## Appendix: Valley projection and direct gaps in silicon and silicon-rich SiGe wires

A conduction valley at bulk wavevector $\mathbf K_0$ appears in a wire of axis $\hat{\mathbf t}$ and period $T$ at the wavenumber $\mathbf K_0\cdot\hat{\mathbf t}$, taken modulo $2\pi/T$. This appendix derives the rule, applies it to the $\Delta$ valleys, and finds for which axes and cross-sections the gap is direct.

### 1. Premises and conventions

**Crystal.** The alloy Si$_{1-c}$Ge$_c$ is treated in the virtual-crystal approximation. Every site of the diamond structure carries the mean atomic potential

$$
\bar v(\mathbf r)=(1-c)\,v_{\rm Si}(\mathbf r)+c\,v_{\rm Ge}(\mathbf r).
$$

All sites of one sublattice are then alike, so the bulk potential has the translations of a face-centred cubic lattice with cubic lattice constant $a$. Pure silicon is the case $c=0$. The crystal is unstrained, and spin-orbit coupling is left out.

**Valleys.** The lowest bulk conduction minima are six $\Delta$ valleys with a common edge $E_c$, at

$$
\mathbf K_0=\pm\kappa\,\frac{2\pi}{a}\,\hat{\mathbf e}_i,\qquad i=x,y,z,\qquad 0<\kappa<1 .
$$

The pair on the cubic axis $i$ is called $\Delta_i$. Near a minimum,

$$
E(\mathbf K_0+\mathbf q)=E_c+\frac{\hbar^2}{2}\,\mathbf q\cdot\mathsf W\mathbf q ,\qquad \mathsf W=\mathsf M^{-1}.
$$

The mass tensor $\mathsf M$ is diagonal in the cubic axes. It has the entry $m_l$ along the valley's own axis and $m_t$ along the two others, with $m_l>m_t>0$.

**Wire.** The wire is a straight cylinder cut from this crystal, with a bounded cross-section. Its period $T$ is the smallest positive length for which $T\hat{\mathbf t}$ is a lattice vector. A translation by $T\hat{\mathbf t}$ maps both the atoms and the cylinder onto themselves.

**States.** Each valley is treated separately, and coupling between valleys is left out. A conduction state is

$$
\psi(\mathbf r)=F(\mathbf r)\,\varphi_{\mathbf K_0}(\mathbf r),
$$

where $\varphi_{\mathbf K_0}$ is the bulk Bloch function at the minimum. The envelope $F$ obeys

$$
-\frac{\hbar^2}{2}\,\nabla\cdot\mathsf W\nabla F=\varepsilon F,\qquad \varepsilon=E-E_c ,
$$

and vanishes on the side surface of the wire.

**Holes.** The highest valence subband has its maximum at $k=0$.

### 2. The wire wavenumber and the meaning of a direct gap

The wire Hamiltonian commutes with the translation by $T\hat{\mathbf t}$. Its eigenstates can therefore be chosen such that

$$
\psi(\mathbf r+T\hat{\mathbf t})=e^{ikT}\psi(\mathbf r). \tag{1}
$$

Adding $2\pi/T$ to $k$ leaves the phase factor unchanged, so $k$ is defined modulo $2\pi/T$. The representative with $-\pi/T<k\le\pi/T$ is used below.

The gap is called direct if the conduction minimum and the valence maximum have the same $k$. The definition matters for optical transitions. Take a long wire closed periodically, and let $\hat{\mathbf p}$ be the momentum operator, which commutes with translations. Translating both states in a matrix element leaves its value unchanged, and by (1) it also multiplies it by a phase:

$$
\langle\psi_{k'}|\hat{\mathbf p}|\psi_k\rangle=e^{i(k-k')T}\,\langle\psi_{k'}|\hat{\mathbf p}|\psi_k\rangle .
$$

The matrix element is therefore zero unless $k=k'$ modulo $2\pi/T$. A direct gap is thus a necessary condition for a non-zero momentum matrix element between the two band-edge states.

### 3. The projection rule

Let $s=\hat{\mathbf t}\cdot\mathbf r$ be the coordinate along the wire and $\boldsymbol\rho$ the two transverse coordinates. The envelope equation and its boundary condition do not depend on the origin of $s$, so the envelope can be taken as

$$
F(\mathbf r)=e^{iqs}g(\boldsymbol\rho).
$$

Under the translation by $T\hat{\mathbf t}$ the envelope gains the factor $e^{iqT}$. Since $T\hat{\mathbf t}$ is a lattice vector, Bloch's theorem gives the bulk function the factor $e^{i\mathbf K_0\cdot\hat{\mathbf t}\,T}$. Comparison of the product with (1) yields

$$
k=\mathbf K_0\cdot\hat{\mathbf t}+q\pmod{2\pi/T}. \tag{2}
$$

The result does not depend on which equivalent bulk wavevector labels the valley. Replacing $\mathbf K_0$ by $\mathbf K_0+\mathbf G$, with $\mathbf G$ a reciprocal lattice vector, changes the phase by $\mathbf G\cdot T\hat{\mathbf t}$. This is an integer multiple of $2\pi$.

It remains to show that the subband minimum lies at $q=0$. This needs a proof, because a tilted valley couples motion along the wire to transverse motion. Split the inverse mass tensor into its longitudinal element $W_{tt}$, the coupling vector $\mathbf w$, and the transverse $2\times2$ block $\mathsf W_\perp$. With $\boldsymbol\pi=-i\nabla_{\boldsymbol\rho}$ the envelope equation becomes

$$
\frac{\hbar^2}{2}\left[\boldsymbol\pi\cdot\mathsf W_\perp\boldsymbol\pi+2q\,\mathbf w\cdot\boldsymbol\pi+W_{tt}q^2\right]g=\varepsilon g .
$$

The block $\mathsf W_\perp$ is positive definite because $\mathsf W$ is, so it can be inverted. Set

$$
g(\boldsymbol\rho)=e^{-iq\,\mathbf b\cdot\boldsymbol\rho}\,h(\boldsymbol\rho),\qquad \mathbf b=\mathsf W_\perp^{-1}\mathbf w .
$$

Acting on $h$, the operator $\boldsymbol\pi$ is replaced by $\boldsymbol\pi-q\mathbf b$. The terms linear in $q$ are

$$
-2q\,\mathbf b\cdot\mathsf W_\perp\boldsymbol\pi+2q\,\mathbf w\cdot\boldsymbol\pi=0 ,
$$

and the terms in $q^2$ are

$$
\mathbf b\cdot\mathsf W_\perp\mathbf b-2\,\mathbf w\cdot\mathbf b+W_{tt}
=W_{tt}-\mathbf w\cdot\mathsf W_\perp^{-1}\mathbf w .
$$

The phase factor has modulus one, so $h$ vanishes on the same boundary as $g$. The remaining transverse problem, $\frac{\hbar^2}{2}\boldsymbol\pi\cdot\mathsf W_\perp\boldsymbol\pi\,h=\varepsilon_n h$, contains no $q$. Hence

$$
\varepsilon_n(q)=\varepsilon_n(0)+\frac{\hbar^2q^2}{2m^*},\qquad
\frac1{m^*}=W_{tt}-\mathbf w\cdot\mathsf W_\perp^{-1}\mathbf w . \tag{3}
$$

The mass $m^*$ follows from the equation $\mathsf W\mathbf m=\hat{\mathbf t}$, whose solution is $\mathbf m=\mathsf M\hat{\mathbf t}$. Its transverse part reads $\mathbf w\,m_\parallel+\mathsf W_\perp\mathbf m_\perp=0$, so that $\mathbf m_\perp=-\mathbf b\,m_\parallel$. Its longitudinal part then reads $(W_{tt}-\mathbf w\cdot\mathbf b)\,m_\parallel=1$. Therefore

$$
m^*=\hat{\mathbf t}\cdot\mathsf M\hat{\mathbf t}>0 . \tag{4}
$$

Every subband of the valley thus has its minimum at $q=0$, whatever the shape of the cross-section. With (2), this minimum lies at

$$
\boxed{\,k_{\min}=\mathbf K_0\cdot\hat{\mathbf t}\pmod{2\pi/T}\,} \tag{5}
$$

### 4. Periods and projected positions for three axes

The face-centred cubic lattice vectors are

$$
\mathbf R=\frac a2(n_1,n_2,n_3),\qquad n_1+n_2+n_3\ \text{even}.
$$

The parity condition fixes the shortest vector along each axis:

- Along [100] the integers are $(n,0,0)$ with $n$ even. The smallest choice is $n=2$, so $T\hat{\mathbf t}=a(1,0,0)$.
- Along [110] they are $(n,n,0)$, whose sum $2n$ is even for each $n$. The smallest choice is $n=1$, so $T\hat{\mathbf t}=\frac a2(1,1,0)$.
- Along [111] they are $(n,n,n)$, whose sum $3n$ is even when $n$ is even. The smallest choice is $n=2$, so $T\hat{\mathbf t}=a(1,1,1)$.

Define the reduced position $\nu=k_{\min}T/2\pi$, which is defined modulo 1. By (5), $\nu=\mathbf K_0\cdot(T\hat{\mathbf t})/2\pi$. The table lists $\nu$ for the two members of each valley pair and the mass from (4).

| Axis | $T$ | Valleys | $\nu$ (mod 1) | $m^*$ |
|---|---|---|---|---|
| [100] | $a$ | $\Delta_x$ | $\pm\kappa$ | $m_l$ |
| [100] | $a$ | $\Delta_y,\Delta_z$ | $0$ | $m_t$ |
| [110] | $a/\sqrt2$ | $\Delta_x,\Delta_y$ | $\pm\kappa/2$ | $(m_l+m_t)/2$ |
| [110] | $a/\sqrt2$ | $\Delta_z$ | $0$ | $m_t$ |
| [111] | $\sqrt3\,a$ | $\Delta_x,\Delta_y,\Delta_z$ | $\pm\kappa$ | $(m_l+2m_t)/3$ |

Since $0<\kappa<1$, neither $\kappa$ nor $\kappa/2$ is an integer. The valleys at the zone centre are therefore those whose axis is perpendicular to the wire. The [100] wire has four of them, the [110] wire has two, and the [111] wire has none.

### 5. Which valleys are lowest

By (3), the conduction minimum of the wire is the smallest of the transverse ground energies of the six valleys. Confinement raises the valleys by different amounts and so decides whether a zone-centre valley is lowest.

**Axis [111].** All subband minima lie at $\nu=\pm\kappa$, away from the zone centre. The conduction minimum is one of them, so the gap is indirect for every cross-section, the square included.

**Axis [100].** Let $g$ be the normalised transverse ground state of a $\Delta_x$ valley, with energy $\varepsilon_x$. Its transverse operator is $\frac{\hbar^2}{2m_t}(\pi_y^2+\pi_z^2)$. For a $\Delta_z$ valley the coefficient of $\pi_z^2$ is $\hbar^2/2m_l$ instead. With $g$ as a trial function, the variational principle gives

$$
\varepsilon_z\le\varepsilon_x-\frac{\hbar^2}{2}\left(\frac1{m_t}-\frac1{m_l}\right)\int\left|\frac{\partial g}{\partial z}\right|^2dy\,dz .
$$

The integral is positive, because a function that vanishes on the boundary of a bounded section and does not depend on $z$ is zero everywhere. Hence $\varepsilon_z<\varepsilon_x$. A zone-centre valley is lowest and the gap is direct for every cross-section, the square included.

**Axis [110].** Take a rectangular section with height $H$ along $\hat{\mathbf u}=[001]$ and width $B$ along $\hat{\mathbf v}=[1\bar10]/\sqrt2$. For $\Delta_z$ the inverse masses are $W_{uu}=1/m_l$ and $W_{vv}=1/m_t$. For $\Delta_x$ the direction $\hat{\mathbf v}$ has equal weights on the $x$ and $y$ axes, so

$$
W_{uu}=\frac1{m_t},\qquad W_{vv}=\frac12\left(\frac1{m_l}+\frac1{m_t}\right),\qquad W_{tv}=\frac12\left(\frac1{m_l}-\frac1{m_t}\right).
$$

For $\Delta_y$ the diagonal elements are the same and $W_{tv}$ has the opposite sign. By (3), this coupling does not affect the energy at the minimum. In all three cases $W_{uv}=0$, so the transverse problem separates. Its lowest eigenfunction is $\sin(\pi u/H)\sin(\pi v/B)$, with energy

$$
\varepsilon=\frac{\hbar^2\pi^2}{2}\left(\frac{W_{uu}}{H^2}+\frac{W_{vv}}{B^2}\right).
$$

Inserting the inverse masses gives

$$
\varepsilon_z=\frac{\hbar^2\pi^2}{2}\left[\frac1{m_lH^2}+\frac1{m_tB^2}\right],\qquad
\varepsilon_{xy}=\frac{\hbar^2\pi^2}{2}\left[\frac1{m_tH^2}+\frac1{2B^2}\left(\frac1{m_l}+\frac1{m_t}\right)\right].
$$

In the difference the $B$ terms combine to $-\frac1{2B^2}\left(\frac1{m_t}-\frac1{m_l}\right)$, so

$$
\varepsilon_{xy}-\varepsilon_z=\frac{\hbar^2\pi^2}{2}\left(\frac1{m_t}-\frac1{m_l}\right)\left(\frac1{H^2}-\frac1{2B^2}\right). \tag{6}
$$

Since $m_l>m_t$, the zone-centre valleys are lowest when

$$
B>\frac{H}{\sqrt2}. \tag{7}
$$

A square section, $B=H=L$, satisfies (7). Its splitting is

$$
\varepsilon_{xy}-\varepsilon_z=\frac{\hbar^2\pi^2}{4L^2}\left(\frac1{m_t}-\frac1{m_l}\right)>0 . \tag{8}
$$

The square [110] wire therefore has a direct gap. Condition (7) also separates two transistor shapes. A nanosheet on a (001) surface with $B>H$ has a direct gap in this model, whereas a fin with $H>\sqrt2\,B$ has its conduction minimum at $\nu=\pm\kappa/2$ and an indirect gap.

### 6. Result

Under the premises of Section 1, square wires with axes [100] and [110] have direct gaps, and the square [111] wire has an indirect gap. For [110] the sides of the square are along [001] and $[1\bar10]$. For [100] and [111] the conclusion holds for any bounded section.

### 7. Numerical illustration: a square [110] SiGe wire

Consider a virtual crystal with germanium fraction $c=$ 0.2 and a square [110] wire of side $L=$ 5 nm, with sides along [001] and $[1\bar10]$. The following parameters are assumed, so the results belong to this model:

- lattice constants of 0.54 nm at $c=0$ and 0.57 nm at $c=1$, with linear interpolation between them;
- valley position $\kappa=$ 0.85;
- masses $m_l=$ 0.9 $m_e$ and $m_t=$ 0.2 $m_e$ at the chosen composition, where $m_e$ is the free-electron mass.

**Positions.** The interpolated lattice constant is $a=$ 0.5460 nm. The wire period is $T=a/\sqrt2=$ 0.386 nm, and the zone boundary lies at $\pi/T=$ 8.14 nm$^{-1}$. The two $\Delta_z$ valleys project to $k=0$. The four valleys $\Delta_x$ and $\Delta_y$ project to $\nu=\pm$ 0.425, which is $k=\pm$ 6.92 nm$^{-1}$, inside the first zone.

**Energies.** Measured from $E_c$, the lowest subband edges are

$$
\varepsilon_z=91.9\ \text{meV},\qquad \varepsilon_{xy}=121\ \text{meV}.
$$

The splitting (8) is 29.2 meV, with the zone-centre valleys below. With the valence maximum at $k=0$, the gap of this model wire is direct.

**Change of shape.** If the height stays at 5 nm and the width is reduced, condition (7) puts the change from a direct to an indirect gap at a width of 3.54 nm.

Condition (7) marks the crossing of the two lowest subband edges, $\varepsilon_z$ and $\varepsilon_{xy}$, which are plotted against the width $B$ for a fixed height $H=$ 5 nm and the masses $m_l=$ 0.9 $m_e$ and $m_t=$ 0.2 $m_e$. Both edges rise as the wire is narrowed, but $\varepsilon_z$ rises faster. To the right of the marked width the zone-centre valleys are lowest and the gap is direct, and to the left $\varepsilon_{xy}$ is lower and the gap is indirect.

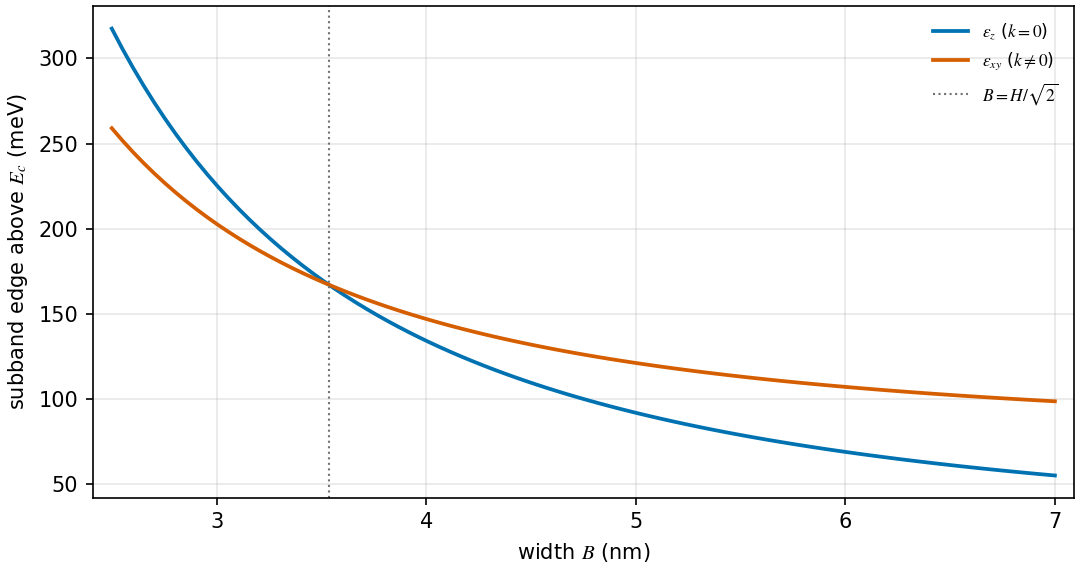

